The next calculation should settle whether the exchange terms of a heavy two-electron ion can be integrated along one vertical line in the complex energy plane, or need a path with a step in it. The test case is helium-like thallium with electrons in $1s$ and $3s$, with point-nucleus Dirac energies. The electrons exchange two photons in succession. One carries energy $\omega$, the other $\omega-\Delta$, where $\Delta$ is the $3s$–$1s$ energy difference, and the energy shift contains an integral over all real $\omega$.

Along the real axis the integrand oscillates without decaying through its photon phase $e^{i(\kappa_1+\kappa_2)r}$, with $\kappa_1=|\omega|$, $\kappa_2=|\omega-\Delta|$ and $r$ the distance between the electrons. Away from the axis the phase factor fades, so we want to turn the path upright. The map shows its imaginary part at one fixed $r$. The real axis, which has no height, is drawn as a strip so that its two sides can be told apart. The green cuts mark where a wave number jumps in sign.

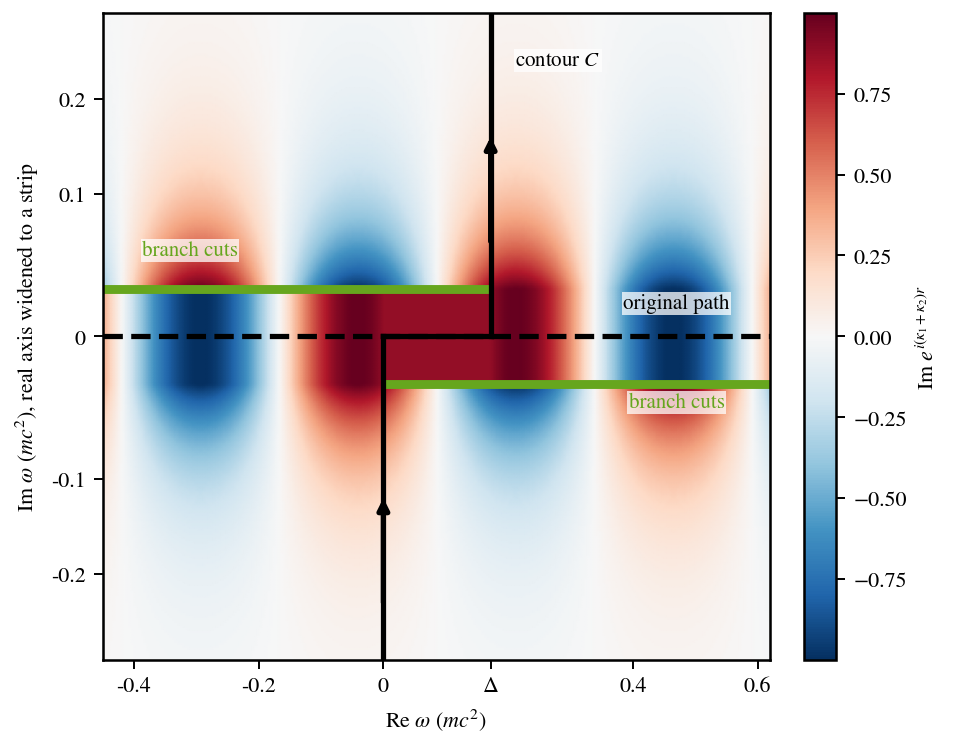

To the right of $\Delta$ the colours continue smoothly upwards out of the strip; to the left of 0 they continue smoothly downwards. Those parts of the path can be turned. The block between 0 and $\Delta$ is shut in by a cut on each side, and its colour is uniform because $|\omega|+|\omega-\Delta|=\Delta$ everywhere inside it.

A single vertical line through 0 amounts to lifting this block over the upper cut. Follow the colours just above that cut from 0 to $\Delta$: they change sign at the midpoint, and the two halves cancel. The plan is to measure what this cancellation costs.

**Run 1: the phase alone.** Integrate the phase factor from 0 to $\Delta$, once inside the strip and once just above the upper cut. For the first path, the imaginary part is the block's colour value times its width, about 0.15 in units of $mc^2$. For the second it should be zero.

Then halve $\Delta$ at the same $r$. The distance can be recovered from the map: to the right of $\Delta$, measure the spacing $d$ between the dark red and dark blue centres and use $r=\pi/(2d)$, which gives about $6.2\,\hbar/mc$. The first result should then fall to about 0.044, because the block becomes both narrower and paler.

**Run 2: one complete exchange term.** Let both electrons pass through an intermediate level at $1.3\,mc^2$. The electron denominators then put poles at $\omega\approx-0.32$ and $0.49\,mc^2$, the first just above the axis and the second just below. Neither is swept when the path is turned, so no separate pole terms are needed. The poles also lie symmetrically about $\Delta/2$, so the denominators leave the cancellation intact.

Here each photon gets its own electron distance, averaged over the same model distribution. The block will no longer be uniform for each pair of distances, but the cancellation above the cut should survive the average, since swapping the two distances mirrors the pattern.

The energy shift carries a factor $i$ in front of the integral, so the imaginary part shown here feeds the *real* energy. On the lifted path, the stretch from 0 to $\Delta$ should contribute nothing to the real shift.

**Run 3: two controls.** Repeat run 2 with the vertical line through $\Delta$. This pushes the block below the lower cut, where the colours again change sign at the midpoint, so the error should be identical. Then set $\Delta=0$. The block closes, the step in the black contour disappears, and all paths must agree.

**Run 4: poles on the path.** Repeat run 2 along $C$ with both electrons passing through $1s$, $2s$ and $3s$ in turn. The poles now lie on the step, at its corners for $1s$ and $3s$. Leave out equal short lengths on either side of each pole and add $3/4$, $1/2$ and $1/4$, respectively, of its full residue term: the fraction of a full circle between the old path and the new.

**Decision.** The reference is a direct evaluation along the real axis. If contour $C$ reproduces it in runs 2 to 4, and the vertical line misses in run 2 by exactly the difference between the two block integrals, we adopt $C$ for this state's exchange terms, except through the pair $1s3s$, whose poles pinch the path. If $C$ fails only in run 4, suspect the pole terms; if earlier, the numerical integration or the assignment of the cuts. The model distances make this a test of the path, not a prediction for thallium.